Purge time with repeated re-adsorption of product

A product molecule that leaves the bottom of a deep hole hits the side wall many times before it reaches the mouth. If some of these hits end in adsorption, the purge must cover the flights and also the stays on the wall. This tutorial derives the mean escape time, separates its two parts, and turns it into a purge time for a chosen residue.

1. Premises and symbols

The hole is a straight circular cylinder of diameter d and depth L. The coordinate x runs from the closed end, x = 0, to the mouth, x = L. The premises are as follows.

(a) Molecules collide with the wall and not with each other.
(b) The hole is long, L ≫ d, and results are taken to leading order in d/L.
(c) Every molecule leaving the wall, whether it adsorbed or not, follows the cosine law and has the speed distribution of an effusing gas at the wall temperature T.
(d) A hit on the side wall leads to adsorption with probability s, independent of earlier hits. An adsorbed molecule stays for a mean time τ, does not move along the wall, and then desorbs unchanged.
(e) Coverage is so low that s and τ do not depend on it.
(f) The closed end reflects molecules without adsorbing them. A molecule that reaches the mouth is swept away and does not return.
(g) At time zero the molecule is released into the gas at x = 0.

The mean thermal speed of a molecule of mass m is v = √(8 kB T/(π m)), where kB is the Boltzmann constant.

2. One flight between two wall hits

Let β be the angle between the flight direction and the hole axis. Let φ be the angle, seen in the cross-section, between the flight and the inward normal. The cosine of the angle to the normal is then sin β cos φ, and the element of solid angle is sin β dβ dφ. The cosine law gives the probability

P dβ dφ = (1/π) sin²β cos φ dβ dφ, with 0 < β < π and −π/2 < φ < π/2.

Seen in the cross-section, the flight is a chord of a circle, of length d cos φ. This chord is the flight length ℓ multiplied by sin β. Hence

ℓ = d cos φ / sin β, and the axial displacement is z = ℓ cos β.

The mean flight length is

⟨ℓ⟩ = (d/π) ∫ sin β dβ ∫ cos²φ dφ = (d/π) · 2 · (π/2) = d.

The mean of z is zero, because β and π − β are equally likely. Its mean square is

⟨z²⟩ = (d²/π) ∫ cos²β dβ ∫ cos³φ dφ = (d²/π) · (π/2) · (4/3) = 2d²/3.

The duration of a flight is ℓ/u, where u is the speed. Effusing molecules have a speed distribution proportional to u³ exp(−m u²/(2 kB T)), while the gas in the volume has one proportional to u² exp(−m u²/(2 kB T)). Therefore

⟨1/u⟩ = ∫ u² exp(−m u²/(2 kB T)) du / ∫ u³ exp(−m u²/(2 kB T)) du = 1/v.

Speed and direction are independent under premise (c), so the mean flight duration is ⟨ℓ⟩⟨1/u⟩ = d/v. A molecule in the gas thus hits the side wall at the mean rate v/d.

3. From flights to a diffusion coefficient

Leave out the stays on the wall for now and count gas time alone. The flights are independent, and their axial displacements have zero mean and finite variance. In a long gas time t there are on average t/(d/v) flights, so Wald's identity gives the variance of the axial position as

(v t/d) · (2d²/3) = (2/3) v d t.

One-dimensional diffusion has variance 2Dt. Comparison gives

D = v d/3.

4. Mean time spent in the gas

Let G(x) be the mean gas time that a molecule at x still needs to reach the mouth. During a short time dt its position changes by a random amount with zero mean and variance 2D dt. Expanding G to second order gives

G(x) = dt + G(x) + D G″(x) dt, hence D G″(x) = −1.

The reflecting end requires G′(0) = 0, and escape at the mouth requires G(L) = 0. Two integrations give

G(x) = (L² − x²)/(2D).

For release at the closed end the mean gas time is

t_gas = G(0) = L²/(2D) = 3L²/(2 v d).

5. Mean time spent on the wall

By premise (c), a molecule that has adsorbed leaves the wall in the same way as one that has not. Adsorption therefore stops the clock of the flight path but does not change the path. The mean number of side-wall hits before escape is the hit rate multiplied by the mean gas time:

N = (v/d) · 3L²/(2 v d) = 3L²/(2d²).

The speed cancels, so N depends on the aspect ratio L/d alone. Of these hits, sN on average lead to adsorption, and each adsorption costs a mean time τ. The wall part is

t_wall = s τ N = 3 s τ L²/(2d²).

6. Result for the mean escape time

The sum of the two parts is

t_mean = 3L²/(2 v d) + 3 s τ L²/(2d²) = [3L²/(2 v d)] · (1 + s τ v/d).

The ratio t_wall/t_gas is s τ v/d. The wall part is the larger one when s τ > d/v, that is, when the mean adsorption time per hit exceeds the mean flight time between hits.

Two design rules follow. At fixed d, both parts grow as L². At fixed aspect ratio, the gas part shrinks in proportion to d, while the wall part stays the same.

If the molecule starts adsorbed at x = 0 instead of free in the gas, one more stay is added and the mean becomes t_mean + τ.

7. Check by a steady inventory

Feed Q molecules per unit time into the closed end and wait for a steady state. The number of gas molecules per unit length, g(x), must carry the flux Q to the mouth, where g = 0. Hence

g(x) = Q (L − x)/D, and the gas inventory is Q L²/(2D).

Adsorption per unit length proceeds at the rate r g, with r = s v/d. In the steady state it equals the desorption rate, so the number adsorbed per unit length is r τ g. The total inventory is (1 + r τ) Q L²/(2D). By Little's law, inventory divided by throughput is the mean residence time:

t_mean = (1 + r τ) L²/(2D).

With D = v d/3 and r = s v/d this is the result of section 6.

8. From mean time to purge time

A purge is specified by the fraction f of product that may remain. This requires the decay in time, and one more premise: the stays on the wall are exponentially distributed with mean τ. Let g(x,t) and a(x,t) be the gas and adsorbed amounts per unit length. They obey

∂g/∂t = D ∂²g/∂x² − r g + a/τ,
∂a/∂t = r g − a/τ.

The functions cos(qₙx) with qₙ = (2n + 1)π/(2L), n = 0, 1, 2, …, have zero slope at the closed end and vanish at the mouth. Each of them evolves separately. With μₙ = D qₙ², the amplitudes obey

dgₙ/dt = −(μₙ + r) gₙ + aₙ/τ,
daₙ/dt = r gₙ − aₙ/τ.

A solution proportional to exp(−λt) requires

λ² − Bₙλ + μₙ/τ = 0, with Bₙ = μₙ + r + 1/τ.

The smaller root is

λₙ = (2μₙ/τ) / [Bₙ + √(Bₙ² − 4μₙ/τ)],

and the larger root is λₙ′ = Bₙ − λₙ. The same condition can be written as

μₙ = λₙ [1 + r τ/(1 − λₙτ)].

Its right-hand side rises with λₙ for λₙτ < 1, so λₙ rises with n. The mode n = 0 is the slowest.

Next comes the amplitude. A unit amount released in the gas at x = 0 has the expansion coefficient 2/L in every mode. The integral of cos(qₙx) over the hole is (−1)ⁿ/qₙ. The fraction still in the hole is therefore

S(t) = Σ [4(−1)ⁿ/(π(2n + 1))] Mₙ(t),

where Mₙ = gₙ + aₙ for the start gₙ = 1, aₙ = 0. Adding the two amplitude equations gives dMₙ/dt = −μₙgₙ, so Mₙ starts at 1 with slope −μₙ. These two conditions fix

Mₙ(t) = Cₙ exp(−λₙt) + (1 − Cₙ) exp(−λₙ′t), with Cₙ = (λₙ′ − μₙ)/(λₙ′ − λₙ).

At late times the slowest exponential remains, S(t) ≈ (4C₀/π) exp(−λ₀t). Setting this equal to f gives the purge time

t_purge = (1/λ₀) ln[4C₀/(π f)].

The mean escape time is the integral of S(t) over all times. Integrating the amplitude equations gives ∫gₙ dt = 1/μₙ and ∫aₙ dt = r τ/μₙ. With Σ(−1)ⁿ/(2n + 1)³ = π³/32, the sum over modes returns (1 + r τ)L²/(2D), in agreement with sections 6 and 7.

A short form follows when λ₀τ → 0. The relation between μ₀ and λ₀ then gives λ₀ → μ₀/(1 + r τ) = π²/(8 t_mean). It also makes μ₀ small compared with r + 1/τ, so that C₀ → 1. The purge time becomes

t_purge ≈ (8 t_mean/π²) ln[4/(π f)].

9. Illustration: dimethylaluminium fluoride in an alumina-lined hole

Take a hole of diameter 100 nm and aspect ratio 50, so that L = 5000 nm, with walls at 550 K. The product is treated as single AlF(CH₃)₂ molecules of mass 76.05 amu. For the alumina wall the model uses an assumed sticking probability s = 0.1 and an assumed mean stay τ = 0.001 s. The times below belong to this model and are not measured properties of the molecule on alumina.

Flights:
Mean thermal speed: v = 391 m/s.
Mean flight time: d/v = 2.56 × 10⁻¹⁰ s.
Mean number of side-wall hits: N = 3750.
Mean number of adsorptions: sN = 375.

Mean escape time:
Gas part: t_gas = 9.58 × 10⁻⁷ s.
Wall part: t_wall = 0.375 s.
Sum: t_mean = 0.375 s.

The product s τ = 1.00 × 10⁻⁴ s exceeds d/v, so the wall part is the larger one. The ratio of the two parts is 3.91 × 10⁵.

The plot below shows the mean escape time and its two parts against the mean stay τ, for the same molecule and hole at 550 K with s = 0.1 held fixed. The sum follows the constant gas part at short stays and the wall part, which is proportional to τ, at long ones; the two parts are equal at τ = 2.56 × 10⁻⁹ s. The stay of 0.001 s assumed here lies far beyond the right edge, where the wall part makes up almost the whole sum.

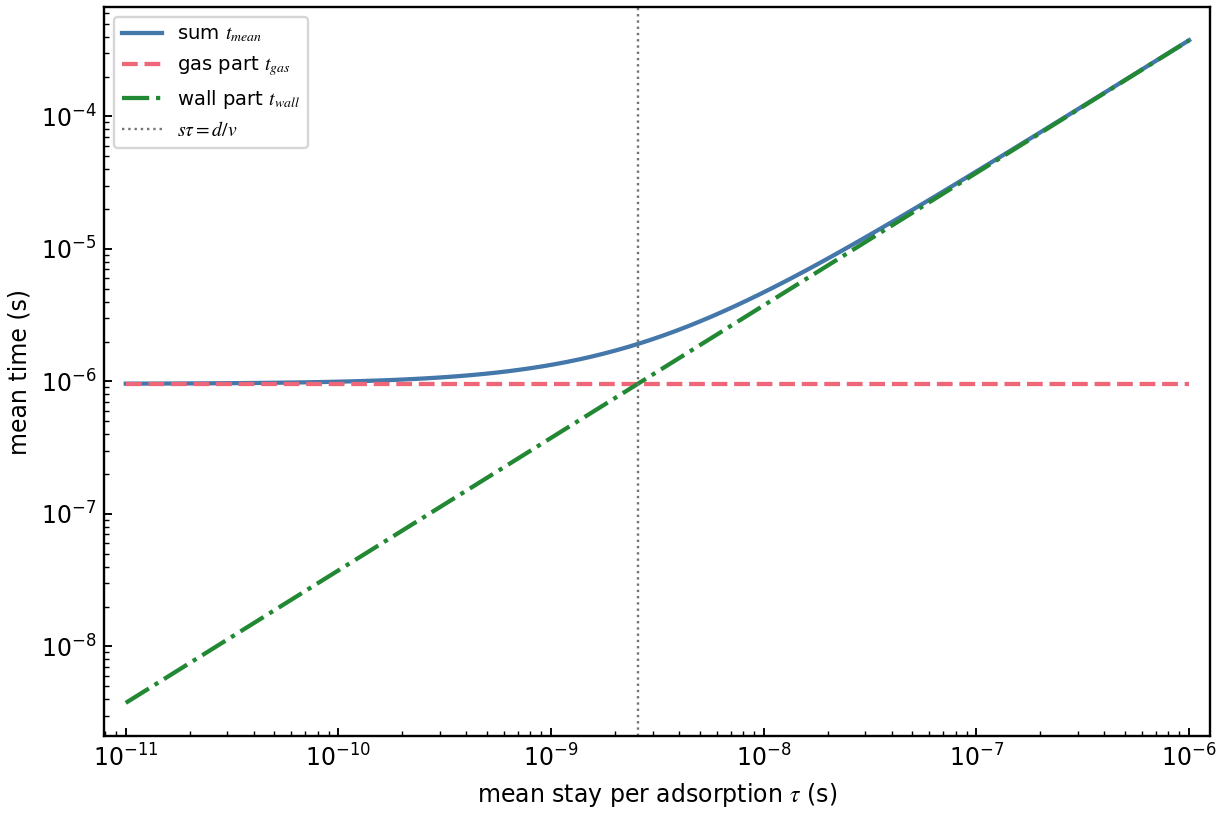

Purge time for a remaining fraction f = 0.01:
Slowest decay rate: λ₀ = 3.28 per second, with λ₀τ = 0.00328.
Purge time from the slowest mode: t_purge = 1.48 s.
Purge time from the short form: 1.47 s.

At t_purge the factor exp[−(λ₁ − λ₀)t], which measures the next mode against the slowest one, is 4.53 × 10⁻¹⁷. This supports the use of the slowest mode alone. In this model the purge must last 3.94 times the mean escape time to bring the remaining fraction down to f.